The energy difference between CCSD-F12a and CCSD-F12b

1. Premises and notation

CCSD-F12a and CCSD-F12b are two approximations to coupled-cluster singles and doubles (CCSD) theory with explicitly correlated pair functions. They share their amplitude equations and differ in the expression for the energy. We derive the difference, find the conditions that fix its size and sign, and evaluate it for a model of the bond in N₂.

We use atomic units, real functions and the nonrelativistic Hamiltonian H with fixed nuclei, and we write g = 1/r₁₂. The reference Φ is a canonical Hartree–Fock determinant with energy E_HF, spin-unrestricted for an open shell. Within a finite orbital basis, i, j, k, l label occupied spin orbitals, a, b virtual ones, and r, s either kind. We assume that the occupied orbitals are eigenfunctions of the Fock operator in the complete one-electron space, F|i⟩ = ε_i|i⟩ (the generalized Brillouin condition). The ket |rs⟩ = −|sr⟩ is a normalized antisymmetrized product, so ⟨rs|g|ij⟩ is a direct integral minus an exchange integral.

Let o and v be the projectors on the occupied and the virtual orbitals of the basis, with a subscript for the electron on which they act. Define

Q₁₂ = (1 − o₁)(1 − o₂) − v₁v₂.   (1)

The first term selects pairs with both electrons outside the occupied space. The second removes those pairs that conventional double excitations describe. Hence Q₁₂|rs⟩ = 0 for every pair of basis orbitals.

The correlation factor, with a positive parameter γ, is

f₁₂ = −exp(−γr₁₂)/γ = −1/γ + r₁₂ + … .   (2)

Its coefficient is fixed by the cusp conditions. At small r₁₂ the relative motion of two electrons is governed by −∇² + 1/r₁₂. Applied to r₁₂^ℓ(1 + c r₁₂) times a spherical harmonic of degree ℓ, this operator gives the leading term [1 − 2(ℓ + 1)c] r₁₂^(ℓ−1). No other term of the Schrödinger equation has this power, so the bracket must vanish. Thus c = 1/2 for a spatially symmetric pair (ℓ = 0) and c = 1/4 for a spatially antisymmetric pair (ℓ = 1). If P₁₂ exchanges the spatial coordinates, the operator ĉ = 3/8 + P₁₂/8 takes these two values for P₁₂ = +1 and −1. The geminal function of the pair ij is then

|u_ij⟩ = Q₁₂ f₁₂ ĉ|ij⟩,   (3)

and by (1) it is orthogonal to every |rs⟩.

The wave function is exp(T)Φ with T = T₁ + T₂ + U. The operator T₁ replaces |i⟩ by |t_i⟩ = Σ_a t(a,i)|a⟩. The operator T₂ replaces |ij⟩ by |t_ij⟩ = Σ_{a<b} t(ab,ij)|ab⟩, and U replaces |ij⟩ by |u_ij⟩. The amplitudes t are the unknowns, while U is fixed by (3). Four kinds of matrix element contain the geminals:

V_ij = ⟨ij|g|u_ij⟩,
B_ij = ⟨u_ij|F₁ + F₂ − ε_i − ε_j|u_ij⟩,
C(ab,ij) = ⟨ab|F₁ + F₂|u_ij⟩,
W(rs,ij) = ⟨rs|g|u_ij⟩ = ⟨rs|r₁₂⁻¹ Q₁₂ f₁₂ ĉ|ij⟩.   (4)

We call C the Fock coupling and W the ladder coupling. We also write K(ab,ij) = ⟨ab|g|ij⟩. A dot denotes a sum over distinct excitations, as in C·t = Σ_{i<j} Σ_{a<b} C(ab,ij) t(ab,ij). The vectors K and C have no singles components.

2. The common amplitude equations

The coupled-cluster equations set to zero the projections of H̄Φ, where H̄ = exp(−T) H exp(T), on the singly and doubly excited determinants of the orbital basis. For U = 0 these projections are the conventional CCSD residuals R(a,i) and R(ab,ij). The operator U adds further terms, of which the following are retained.

First, the commutator of the Fock operator with U contributes ⟨ab|F₁ + F₂ − ε_i − ε_j|u_ij⟩ to the doubles residual. The orbital energies drop out because ⟨ab|u_ij⟩ = 0, which leaves C(ab,ij).

Second, the two electrons of a geminal can scatter from each other through g. If both end in virtual orbitals, the result is the particle-ladder term W(ab,ij). If one of them returns to its hole k, a single excitation remains, with coefficient Σ_k W(ak,ik).

Third, the similarity transformation with T₁ turns each virtual bra ⟨a| into ⟨a| − Σ_k t(a,k)⟨k|. We apply this to the ladder term and keep the part linear in T₁.

Dropping all other terms that contain U is a defining approximation of both variants. The equations are

R(a,i) + Σ_k W(ak,ik) = 0,
R(ab,ij) + C(ab,ij) + W(ab,ij) − Σ_k [t(a,k) W(kb,ij) + t(b,k) W(ak,ij)] = 0.   (5)

Collecting all terms that contain W in a vector w, we abbreviate them as

R(t) + C + w(t) = 0.   (6)

For given orbitals and γ, F12a and F12b use the same solution t of (6).

3. The two energy expressions

Projection of H̄Φ on the reference picks out the doubly excited part of exp(T)Φ, since the singles do not couple to Φ by Brillouin's theorem and H contains at most two-electron operators. Therefore

⟨Φ|H̄|Φ⟩ − E_HF = K·τ + Σ_{i<j} V_ij,   (7)

where τ(ab,ij) = t(ab,ij) + t(a,i)t(b,j) − t(b,i)t(a,j).

Because the geminal amplitudes are fixed, no equation makes the projection of H̄Φ on the geminal excitations vanish. This geminal residual is added to the energy as in a Lagrangian, with the multipliers chosen equal to the geminal amplitudes. The correlation energy is thus defined as

E = K·τ + Σ_{i<j} V_ij + Ω,   Ω = ⟨Φ|U†H̄|Φ⟩.   (8)

The projections on the conventional excitations, R + C + w, need no such term, because they vanish by (6).

To evaluate Ω, split H into the Fock operator and the normal-ordered two-electron interaction. By the generalized Brillouin condition F does not connect occupied with unoccupied orbitals, so its commutator series with T ends after the first commutator. The commutator with T₁ is a single excitation and has no overlap with UΦ. The commutators with U and T₂ give

Σ_{i<j} ⟨u_ij|F₁ + F₂ − ε_i − ε_j|u_ij + t_ij⟩ = Σ_{i<j} B_ij + C·t.   (9)

Of the interaction we retain the part that puts both electrons into unoccupied orbitals. Whatever it acts on, its result is at least doubly excited. The factor exp(−T) can therefore be replaced by 1 in a projection on double excitations, since its other terms raise the excitation level further. To leave holes in i and j, the interaction must act on a component of exp(T)Φ in which all other occupied orbitals are filled. The remaining two electrons of that component are in the pair function

|i + t_i, j + t_j⟩ + |t_ij⟩ + |u_ij⟩ = |ij⟩ + |D_ij⟩ + |u_ij⟩,

where, on multiplying out the first ket,

|D_ij⟩ = |t_i, j⟩ + |i, t_j⟩ + Σ_{a<b} τ(ab,ij)|ab⟩.   (10)

The function D_ij is the whole change that the conventional amplitudes make in the pair ij. The retained interaction contributes to Ω the sum

Σ_{i<j} [V_ij + ⟨u_ij|g|D_ij⟩ + ⟨u_ij|g|u_ij⟩].   (11)

Both variants discard the last term of (11). F12a discards the middle term as well, and F12b keeps it. With the abbreviation

E_G = Σ_{i<j} B_ij + 2 Σ_{i<j} V_ij,   (12)

equations (8), (9) and (11) give

E_a = K·τ + C·t + E_G,   (13)

E_b = K·τ + C·t + E_G + Σ_{i<j} ⟨u_ij|g|D_ij⟩.   (14)

Expression (13) has the form of the explicitly correlated second-order (MP2-F12) energy. To see this, insert the pair functions t_ij + u_ij in the second-order Hylleraas functional. It becomes

E_G + 2(K + C)·t + t·A₀t,

where A₀ is diagonal with elements ε_a + ε_b − ε_i − ε_j. Stationarity in t requires K + C + A₀t = 0, so that t·A₀t = −(K + C)·t. The stationary value is K·t + C·t + E_G, which is (13) without singles. F12a therefore evaluates the geminal energy with the MP2-F12 expression, using the coupled-cluster amplitudes in the coupling C·t.

4. The difference

Since the amplitudes in (13) and (14) are the same, all common terms cancel on subtraction. The function D_ij lies within the orbital basis and can be expanded as Σ_{r<s} D(rs,ij)|rs⟩. With the definition of W in (4), the result is

Δ = E_b − E_a = Σ_{i<j} ⟨D_ij|g|u_ij⟩ = Σ_{i<j} Σ_{r<s} D(rs,ij) W(rs,ij).   (15)

We write the last sum as D·W. Equation (15) holds for fixed geminal amplitudes, a common solution of the amplitude equations, and the truncations (13) and (14). A further term added to the amplitude equations of both variants would change the value of D but leave the form of (15) intact.

Inserting (10) separates the contributions of doubles and singles. The ket |t_i, j⟩ gives Σ_a t(a,i) W(aj,ij). The ket |i, t_j⟩ gives Σ_a t(a,j) W(ia,ij), and W(ia,ij) = W(ai,ji) by antisymmetry in both index pairs. The two sums over i < j then combine into one unrestricted sum:

Δ = Σ_{i<j} Σ_{a<b} τ(ab,ij) W(ab,ij) + Σ_{i,k,a} t(a,i) W(ak,ik).   (16)

Every element of W in (16) already occurs in (5), so one solution of the amplitude equations yields both energies.

For a closed shell the spin sums can be carried out. In this paragraph the labels denote spatial orbitals, and D(rs,ij) and W(rs,ij) are the elements in which r and i have spin α while s and j have spin β. In terms of simple orbital products,

W(rs,ij) = Σ_{k,l} ⟨rs|r₁₂⁻¹ Q₁₂ f₁₂|kl⟩ c(kl,ij),   c(kl,ij) = (3/8) δ_ki δ_lj + (1/8) δ_kj δ_li.

The opposite-spin pairs contribute Σ D(rs,ij) W(rs,ij), summed freely over all four labels. The same-spin elements are D(rs,ij) − D(sr,ij) and W(rs,ij) − W(sr,ij). For these, lifting the restrictions i < j and r < s gives a factor 1/4, the two spin directions give a factor 2, and the two terms of the antisymmetrized W contribute equally and give another factor 2. The same-spin pairs thus add Σ [D(rs,ij) − D(sr,ij)] W(rs,ij), and altogether

Δ = Σ_{i,j} Σ_{r,s} D̃(rs,ij) W(rs,ij),   D̃(rs,ij) = 2D(rs,ij) − D(sr,ij).   (17)

The difference is an effect of the finite basis. Return to spin orbitals and apply to (15) the Cauchy–Schwarz inequality, followed by Hardy's inequality ‖ψ/r₁₂‖ ≤ 2‖∇₁ψ‖, valid for functions of finite kinetic energy:

|Δ| ≤ Σ_{i<j} ‖gD_ij‖ ‖u_ij‖ ≤ 2 Σ_{i<j} ‖∇₁D_ij‖ ‖u_ij‖.   (18)

Let the basis grow to completeness at fixed occupied orbitals and fixed γ. Then v tends to 1 − o, and (1) and (3) show that ‖u_ij‖ tends to zero. Provided the kinetic energies of the D_ij stay bounded, Δ tends to zero, and the two variants have the same basis-set limit.

5. How the ladder coupling is counted

Although W does not appear in (13), it affects E_a through the amplitudes. To trace this dependence, multiply W in (6) and in the last term of (14) by a parameter η, leaving E_G unchanged. Let J = ∂R/∂t be the Jacobian at the solution for η = 0, and assume that it is nonsingular. Differentiating (6) at η = 0 gives dt/dη = −J⁻¹w. Define a vector λ by Jᵀλ = −∂E_a/∂t. The chain rule then gives, at η = 0,

dE_a/dη = λ·w,   dE_b/dη = λ·w + D·W.   (19)

To first order, F12a contains the action of the geminals on the conventional amplitudes, λ·w. F12b also contains the reverse action of the conventional amplitudes on the geminal residual, D·W. Comparison of (16) with (5) shows that D·W and t·w agree in their terms linear in the amplitudes. To that order in the amplitudes, λ = t makes the two actions equal, and the ladder contribution is doubled.

The relation can be worked out to all orders in W under two further premises. We omit the singles, and we linearize the conventional residual:

R(t) = K + At.

Here A is the matrix of H − E_HF between doubly excited determinants. It is real and symmetric, and we assume it to be positive definite. Equation (6) now has the solution

t = −A⁻¹(K + C + W).   (20)

As a point of comparison take the calculation with the Fock coupling but without the ladder coupling. Its amplitudes and energy are

t_C = −A⁻¹(K + C),   E_C = E_G + (K + C)·t_C.   (21)

Since J = A and ∂E_a/∂t = K + C, we have λ = t_C in this case. Define

L₁ = W·t_C,   L₂ = W·A⁻¹W ≥ 0,   (22)

which are of first and second order in W. By (20), t = t_C − A⁻¹W. Substitution in (13) gives

E_a = E_G + (K + C)·t = E_C − (K + C)·A⁻¹W.

The symmetry of A lets A⁻¹ act on K + C instead, so the last term, with its sign, is t_C·W. Without singles D = t, and (15) becomes Δ = W·t = W·t_C − W·A⁻¹W. Hence

E_a = E_C + L₁,   E_b = E_C + 2L₁ − L₂,   Δ = L₁ − L₂.   (23)

For L₁ ≠ 0 the ladder contributions of the two variants stand in the ratio

(E_b − E_C)/(E_a − E_C) = 2 − L₂/L₁.   (24)

F12b doubles the term of first order in W and adds a second-order term that is never positive. The doubling concerns the ladder coupling alone: the Fock coupling enters both energies through the same E_C and the same t_C.

The factor 2 has a variational meaning. For an arbitrary vector y of doubles amplitudes, consider

I(y) = E_G + 2(K + C + W)·y + y·Ay.

This is the Hylleraas functional with A in place of A₀ and with both off-diagonal ladder elements, ⟨y|g|u⟩ and ⟨u|g|y⟩, included. Completing the square with (20) gives

I(y) = E_b + (y − t)·A(y − t).   (25)

Thus E_b is the minimum of the functional whose stationarity condition is the common amplitude equation, and E_a differs from that minimum by −W·t.

By (23), Δ is positive if and only if L₁ > L₂. In that case, and if E_b is negative, F12b gives the correlation energy of smaller magnitude. Positive definiteness of A does not settle the sign, because reversing W reverses L₁ and leaves L₂ unchanged. A sufficient condition for Δ = W·t > 0 is that each amplitude has the same sign as the corresponding element of W.

6. Illustration: a pair model of the N₂ bond energy

The electronic bond energy is E_bond = 2E_tot(N) − E_tot(N₂), where E_tot is the sum of the Hartree–Fock and correlation energies. The Hartree–Fock energies are the same in both variants, so

δE_bond = E_bond(F12b) − E_bond(F12a) = 2Δ(N) − Δ(N₂).   (26)

We model the triple bond as three identical, independent singlet pairs that are absent in the separated atoms. All other contributions to Δ are assumed to be equal in the molecule and in the two atoms. If Δ_pair is the difference for one bond pair, then

δE_bond = −3Δ_pair.   (27)

Each bond pair is represented by two electrons in an isotropic harmonic well of assumed frequency ω = 0.5 atomic units, with an assumed geminal exponent γ = 1.0 bohr⁻¹, and is treated with the linear equations of Section 5. Neither g nor f₁₂ acts on the centre of mass, which stays in its ground state. With r = r₁₂ and f = f₁₂, the relative motion has the zeroth-order Hamiltonian h = −∇² + ω²r²/4, which takes the place of F₁ + F₂. In the variable ρ = r√(ω/2) its s-type eigenfunctions are

φ_n = [2·n!/Γ(n + 3/2)]^(1/2) L_n^(1/2)(ρ²) exp(−ρ²/2),   (28)

where L_n^(1/2) is an associated Laguerre polynomial. They have eigenvalues (2n + 3/2)ω, are orthonormal with weight ρ²dρ, and are positive at the origin.

The model is defined directly in this space of pair functions. The reference is φ₀, the conventional double excitations are φ₁, …, φ_M, and the geminal is

u = (1/2) Q f φ₀,   Q = 1 − Σ_{n=0}^{M} |φ_n⟩⟨φ_n|.

Introduce the radial integrals

g_mn = ⟨φ_m|1/r|φ_n⟩,   f_n = ⟨φ_n|f|φ₀⟩,   s_n = ⟨φ_n|f/r|φ₀⟩.

The reference energy is 3ω/2 + g₀₀, and pair energies are measured from it. Subtracting it from the matrix of h + 1/r gives A, and inserting Q in (4) gives W:

K_n = g_n0,   A_mn = (2nω − g₀₀) δ_mn + g_mn,
W_n = (1/2) [s_n − Σ_{m=0}^{M} g_nm f_m].   (29)

The indexes of K, A and W run from 1 to M, and the formula for W_n taken at n = 0 gives V. The Fock coupling C vanishes, because each retained φ_n is an eigenfunction of h and is orthogonal to u.

For B, an integration by parts gives ⟨fφ₀|h − 3ω/2|fφ₀⟩ = ⟨φ₀|(df/dr)²|φ₀⟩, with df/dr = exp(−γr). Since Q commutes with h, the projection subtracts the contributions of the retained states:

B = (1/4) [⟨φ₀|exp(−2γr)|φ₀⟩ − Σ_{n=1}^{M} 2nω f_n²].   (30)

We evaluate the integrals by quadrature and solve (20). For M = 2 the ladder elements are W₁ = −0.0115 and W₂ = −0.0144 hartree, and the amplitudes of φ₁ and φ₂ are −0.230 and −0.0469. Both amplitudes are negative, so they lower the wave function at r = 0. Both elements of W are negative as well, so each term of W·t is positive, and Δ_pair = 0.00332 hartree.

The table lists the results for three sizes of the conventional space, for each of which A is positive definite. Energies are in hartree per pair, except in the last row. The entry E₀ = −K·A⁻¹K is the energy without geminals, and E_C = E₀ + E_G because C = 0.

Quantity          M = 1        M = 2        M = 3
E₀                -0.05856     -0.06366     -0.06530
E_G               -0.01906     -0.01133     -0.00758
L₁                0.00478      0.00354      0.00265
L₂                0.00039      0.00022      0.00013
E_a               -0.07284     -0.07145     -0.07023
E_b               -0.06845     -0.06812     -0.06771
Δ_pair            0.00439      0.00332      0.00252
Ratio (24)        1.92         1.94         1.95
δE_bond in eV     -0.358       -0.271       -0.206

In each column L₁ is positive and L₂ is less than a tenth of it. By (24), the ladder contribution in F12b is therefore just under twice that in F12a, and the F12b correlation energy is smaller in magnitude than the F12a energy. The difference decreases from M = 1 to M = 3. By (27), F12b gives the weaker bond: for M = 2 its bond energy lies below that of F12a by 0.271 eV, or 26.2 kJ/mol. These values rest on the assumed ω, γ and pair structure, and they belong to the model and not to the real N₂ molecule.

The ladder contribution to the pair energy, E − E_C, is plotted against the factor η that multiplies W, for M = 2, ω = 0.5 atomic units and γ = 1.0 bohr⁻¹; by (23) it is ηL₁ for F12a and 2ηL₁ − η²L₂ for F12b. At the model's actual coupling, η = 1, the F12b curve lies close to the line for twice the F12a contribution. The second-order term bends it down at larger η, but Δ_pair changes sign only at η = L₁/L₂ = 16, where the curves of the two variants cross.

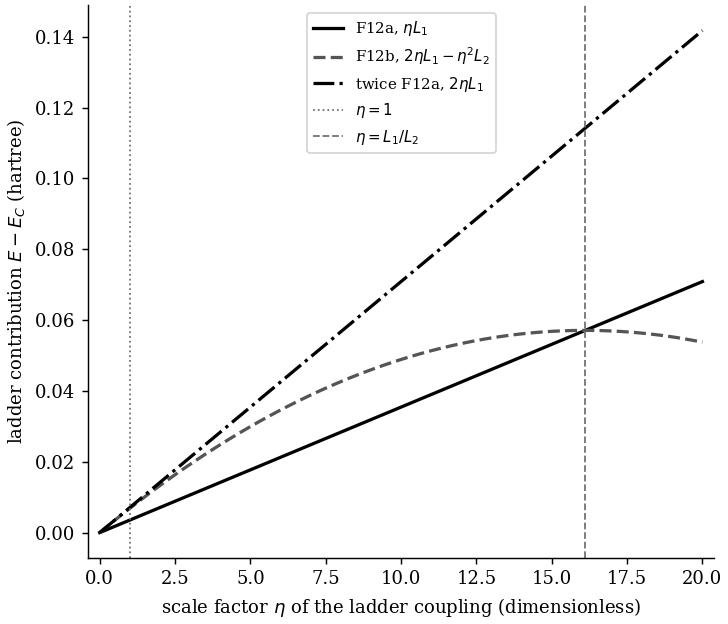

